# Residual bond line of a yield-stress paste under constant force

**The line under comment.** A disc of paste with volume $V$ and yield stress $\tau_y$, squeezed between die and substrate by a constant force $F$ without leaving the die area, stops in the thin-gap limit at

$$h_{\min}=\left[\frac{2\,\tau_y V^{3/2}}{3\sqrt{\pi}\,F}\right]^{2/5}.$$

**Premises and conventions.** The plates are flat, rigid and parallel, with gap $h$. The paste is an incompressible continuum that sticks to both plates and keeps the shape of a cylinder of radius $R$, so $V=\pi R^2h$. The radius $r$ runs from the axis and $z$ from the midplane. Pressure $p$ is measured from ambient, and $p(R)=0$. Inertia, surface tension and the weight of the paste are left out; $F>0$ is the total push on the paste, the weight of the die included. In the thin-gap limit, $h\ll R$, the normal stress is the same in all directions and uniform across the gap. The paste shears where the shear stress exceeds $\tau_y$ in magnitude, and nowhere else.

## Comment 1. The sector widens outward, yet the balance looks like that of a straight slot

**Problem 1.** Let $\tau_w(r)$ be the wall shear stress, positive when the plates hold the paste back from outward motion. Find the pressure gradient, and the condition for flow at radius $r$.

**Solution.** Take a sector of the full gap height between $r$ and $r+dr$, with opening angle $d\theta$. The radial forces on it are

- $+\,p\,r\,h\,d\theta$ on the inner face,
- $-(p+dp)(r+dr)\,h\,d\theta$ on the outer face,
- $+\,p\,h\,dr\,d\theta$ from the two side faces, which are tilted against each other by $d\theta$,
- $-2\tau_w\,r\,dr\,d\theta$ from the two plates.

The outer face is larger than the inner one, which contributes $-p\,h\,dr\,d\theta$. The side faces cancel exactly this term. What remains to leading order is

$$-\frac{dp}{dr}=\frac{2\tau_w}{h}.$$

The same balance for the inner layer between $-z$ and $z$ gives a shear stress of magnitude $2|z||\tau_w|/h$. It is largest at the plates. If $|\tau_w|\le\tau_y$, no layer shears, and since the paste sticks to the plates it is at rest. If $|\tau_w|>\tau_y$, the layers next to the plates shear and the paste moves in the direction in which the pressure falls. Flow at radius $r$ therefore requires $|\tau_w(r)|>\tau_y$, and this condition also suffices.

## Comment 2. At rest the wall stress could lie anywhere below the yield stress

The balance of Problem 1 leaves $\tau_w$ undetermined in a paste at rest. The stopping condition needs an argument that replaces the inequality by an equality.

**Problem 2.** Express $F$ through $\tau_w(r)$. Show that the plates are at rest if and only if $F\le F_y$, with

$$F_y=\frac{2\pi\tau_yR^3}{3h},$$

and find the pressure when $F=F_y$.

**Solution.** The force is the integral of the pressure over the disc. Integrate by parts; the boundary term vanishes because $p(R)=0$:

$$F=\int_0^R 2\pi r\,p\,dr=\int_0^R \pi r^2\left(-\frac{dp}{dr}\right)dr=\frac{2\pi}{h}\int_0^R r^2\,\tau_w\,dr.$$

Let $w=-dh/dt$ be the closing speed and $q(r)$ the outward volume flow per unit length of circumference. The volume displaced inside radius $r$ must cross the cylinder at $r$, so $\pi r^2w=2\pi r\,q$ and

$$q(r)=\frac{r\,w}{2}.$$

There are three cases.

1. *Closing, $w>0$.* Then $q>0$ at every $r>0$, so $\tau_w>\tau_y$ at every $r>0$. The integral gives $F>F_y$.
2. *Rest, $w=0$.* Then $q=0$ everywhere, so $|\tau_w|\le\tau_y$ everywhere. The integral gives $F\le F_y$.
3. *Opening, $w<0$.* Then $\tau_w<-\tau_y$ at every $r>0$, and $F<-F_y$. A pushing force excludes this case.

For $F>0$ the first two cases exhaust the possibilities, and their force ranges do not overlap. Hence rest is equivalent to $F\le F_y$.

If $F=F_y$, the integral takes the largest value that $\tau_w\le\tau_y$ permits. This leaves no radius range in which $\tau_w$ lies below $\tau_y$. The equality $\tau_w=\tau_y$ is thus a consequence of the limiting force, and the pressure is the cone

$$p(r)=\frac{2\tau_y}{h}(R-r),\qquad p(0)=\frac{2\tau_yR}{h}=\frac{3F}{\pi R^2}.$$

The pressure on the axis is three times the mean pressure.

## Comment 3. Where the exponent 2/5 comes from

At fixed radius, $F_y\propto 1/h$, which would suggest a bond line proportional to $1/F$. The disc of fixed volume behaves differently.

**Problem 3.** (a) Derive $h_{\min}$ for a disc that starts thicker than $h_{\min}$. (b) Find the force at which the stopped disc just reaches the edge of a square die of side $L$, with the disc centred on the die.

**Solution.** (a) Insert $R=\sqrt{V/(\pi h)}$ into $F_y$:

$$F_y(h)=\frac{2\pi\tau_y}{3h}\left(\frac{V}{\pi h}\right)^{3/2}=\frac{2\,\tau_yV^{3/2}}{3\sqrt{\pi}\;h^{5/2}}.$$

One power of $1/h$ comes from the pressure gradient. The other $3/2$ powers come from the spreading of the disc, since $R^3\propto h^{-3/2}$. The resistance $F_y(h)$ rises steadily as the gap closes. As long as $F_y(h)<F$, Problem 2 says that the plates close; once $F_y(h)=F$, they are at rest. Solving this equality for $h$ gives

$$h_{\min}=\left[\frac{2\,\tau_yV^{3/2}}{3\sqrt{\pi}\,F}\right]^{2/5}\propto \tau_y^{2/5}\,V^{3/5}\,F^{-2/5}.$$

The starting condition matters. A disc that is already thinner than $h_{\min}$ has $F_y(h)>F$ and stays as it is. The formula gives the end point of a closing motion, and it is the largest of all gaps at which the disc can rest under $F$.

(b) The disc touches the edge when its radius is $R_d=L/2$, that is, at the gap $h=V/(\pi R_d^2)$. The limiting force there is

$$F_{\rm edge}=\frac{2\pi\tau_yR_d^3}{3}\cdot\frac{\pi R_d^2}{V}=\frac{2\pi^2\tau_yR_d^5}{3V}.$$

For $F\le F_{\rm edge}$ the paste stays within the die area and the formula for $h_{\min}$ applies.

## Comment 4. The paste is also stretched, and this costs force

Thin-gap theory counts the shear at the plates. A disc that spreads is also stretched in its plane and compressed across it.

**Problem 4.** Let the paste obey the von Mises yield condition with yield stress $\tau_y$ in shear. Drop the thin-gap assumption and find a gap $h_U$ such that no cylinder of volume $V$ thicker than $h_U$ can rest under $F$.

**Solution.** The upper-bound theorem of limit analysis applies to a perfectly plastic body with this yield condition. For any incompressible trial motion that fits the moving plates, the plastic dissipation divided by $w$ is at least the largest force the body can carry at rest. Choose uniform spreading,

$$v_r=\frac{r\,w}{2h},\qquad \dot\varepsilon_{zz}=-\frac{w}{h},\qquad \dot\varepsilon_{rr}=\dot\varepsilon_{\theta\theta}=\frac{w}{2h},$$

with a vanishingly thin sheared layer at each plate. The two layers dissipate

$$\int_0^R 2\,\tau_y\,\frac{r\,w}{2h}\,2\pi r\,dr=\frac{2\pi\tau_yR^3}{3h}\,w=F_y\,w.$$

This is the thin-gap force again, now obtained from energy. In the interior, the dissipation per volume is $\tau_y\sqrt{2\,\dot\varepsilon_{ij}\dot\varepsilon_{ij}}$, summed over $i$ and $j$. It equals $\sqrt3\,\tau_yw/h$ here. Multiplied by the volume $\pi R^2h$ and divided by $w$, it adds $\sqrt3\,\pi\tau_yR^2$. The bound is therefore

$$F_U(h)=F_y(h)+\sqrt3\,\tau_y\frac{V}{h}.$$

$F_U$ falls as $h$ grows. A cylinder thicker than the solution $h_U$ of $F_U(h_U)=F$ has $F>F_U(h)$ and must move. With $x=h_U/h_{\min}$ and $R_{\min}=\sqrt{V/(\pi h_{\min})}$, the equation for $h_U$ reads

$$x^{-5/2}+\frac{c}{x}=1,\qquad c=\frac{3\sqrt3}{2}\,\frac{h_{\min}}{R_{\min}}.$$

To first order in $c$ the solution is $x=1+2c/5$, so

$$\frac{h_U-h_{\min}}{h_{\min}}\simeq\frac{3\sqrt3}{5}\,\frac{h_{\min}}{R_{\min}}.$$

The stretching can thus raise the upper limit on the resting gap by a fraction of order $h_{\min}/R_{\min}$, which vanishes in the thin-gap limit.

## Comment 5. "Stops" says nothing about when

**Problem 5.** Let the paste be a Bingham fluid: where it shears, the shear stress is $\tau_y$ plus the plastic viscosity $\eta$ times the shear rate. Return to the thin-gap limit and find how $h$ approaches $h_{\min}$.

**Solution.** *Flow at given wall stress.* Let $u(z)$ be the outward speed and $\varphi=\tau_y/\tau_w<1$. With $s=2|z|/h$, the paste shears where $s>\varphi$, at the rate $|du/dz|=(\tau_ws-\tau_y)/\eta$. Integrating $u$ across the gap by parts, with $u=0$ at the plates, gives

$$q=\frac{h^2\tau_w}{2\eta}\int_\varphi^1 s\,(s-\varphi)\,ds=\frac{h^2\tau_w}{12\,\eta}\,(1-\varphi)^2(2+\varphi).$$

*Close to yield.* Write $\tau_w=\tau_y(1+\epsilon)$ with $\epsilon\ll1$. Then $1-\varphi\simeq\epsilon$ and $q\simeq h^2\tau_y\epsilon^2/(4\eta)$. The flow is quadratic in the excess stress, because both the thickness of the sheared layers and the shear rate in them are proportional to $\epsilon$, while the core moves with the speed gained across one such layer. Setting $q=rw/2$ yields

$$\epsilon(r)=\sqrt{\frac{2\eta\,r\,w}{h^2\tau_y}}.$$

*Force.* The integral of Problem 2 becomes

$$\frac{F}{F_y(h)}-1=\frac{3}{R^3}\int_0^Rr^2\epsilon\,dr=\frac67\sqrt{\frac{2\eta R\,w}{h^2\tau_y}}.$$

*Approach.* Put $h=h_{\min}(1+\delta)$ with $\delta\ll1$. Since $F/F_y(h)=(1+\delta)^{5/2}$, the left side is $5\delta/2$ to first order. On the right, $w=-h_{\min}\,d\delta/dt$, while $R$ and $h$ take their final values. Squaring gives

$$\frac{d\delta}{dt}=-\frac{\delta^2}{t_c},\qquad t_c=2\left(\frac{12}{35}\right)^2\frac{\eta\,R_{\min}}{\tau_y\,h_{\min}},$$

with the solution

$$\frac1{\delta(t)}=\frac1{\delta(0)}+\frac{t}{t_c}.$$

At late times $\delta\simeq t_c/t$. In this model $h_{\min}$ is a limit that the gap approaches from above and does not reach in finite time. Halving a small excess $\delta$ takes the time $t_c/\delta$, so each halving lasts twice as long as the one before.

## Comment 6. Putting the pieces together for a die-attach paste

**Problem 6.** A silver-filled die-attach paste with a yield stress of 50 Pa is pressed with 1 N. For the model, the paste volume is assumed to be 0.5 mm³, the initial gap 100 µm, the side of the square die 10 mm and the plastic viscosity 10 Pa s. Find the residual bond line, check that the paste stays under the die, and evaluate the stretching bound and the late approach.

**Solution.** *Bond line.* The formula of Problem 3 gives

$$h_{\min}=\left[\frac{2\,\tau_yV^{3/2}}{3\sqrt\pi\,F}\right]^{2/5}=\ $$ **8.49 µm.**

This is below the initial gap, so the disc does close to this value.

At which gap does the resistance of the spreading disc catch up with the applied force? The plot shows $F_y(h)$ for $\tau_y=$ 50 Pa and $V=$ 0.5 mm³, together with the limiting force of a disc held at the radius it has at the initial gap of 100 µm. As the gap closes, the curve for fixed volume climbs more steeply and meets $F=$ 1 N at $h_{\min}$, where the curve for fixed radius has reached only 0.025 N.

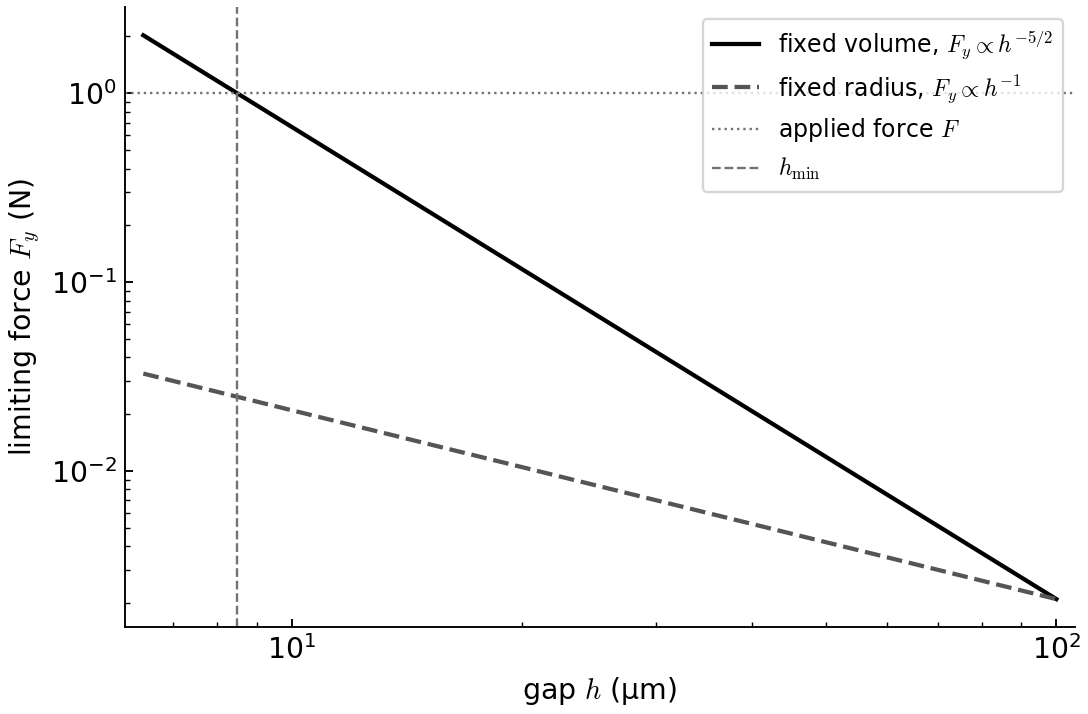

*Die area.* The final radius is $R_{\min}=$ 4.33 mm, less than half the die side. The edge would be reached at $F_{\rm edge}=$ 2.06 N, which exceeds the applied force. Both checks confirm that the formula applies.

*Pressure.* On the axis the pressure at the end is $3F/(\pi R_{\min}^2)=$ 51.0 kPa. It exceeds the yield stress by the factor $2R_{\min}/h_{\min}=$ 1020, which is how a soft paste carries the load.

*Stretching.* The equation of Problem 4 gives $h_U-h_{\min}=$ 17.3 nm. A cylinder of this paste thicker than $h_{\min}$ by more than this amount cannot rest under the applied force.

*Late approach.* The time constant of Problem 5 is $t_c=$ 24.0 s. By the leading-order law, the excess gap falls from 2 % to 1 % of $h_{\min}$ in 1200 s.

*Effect of a larger force.* Doubling the force to 2 N multiplies the bond line by $2^{-2/5}=$ 0.758 and gives 6.44 µm. This force is still below $F_{\rm edge}$. The radius grows by the factor $2^{1/5}$ to 4.97 mm, so the disc remains within the die area.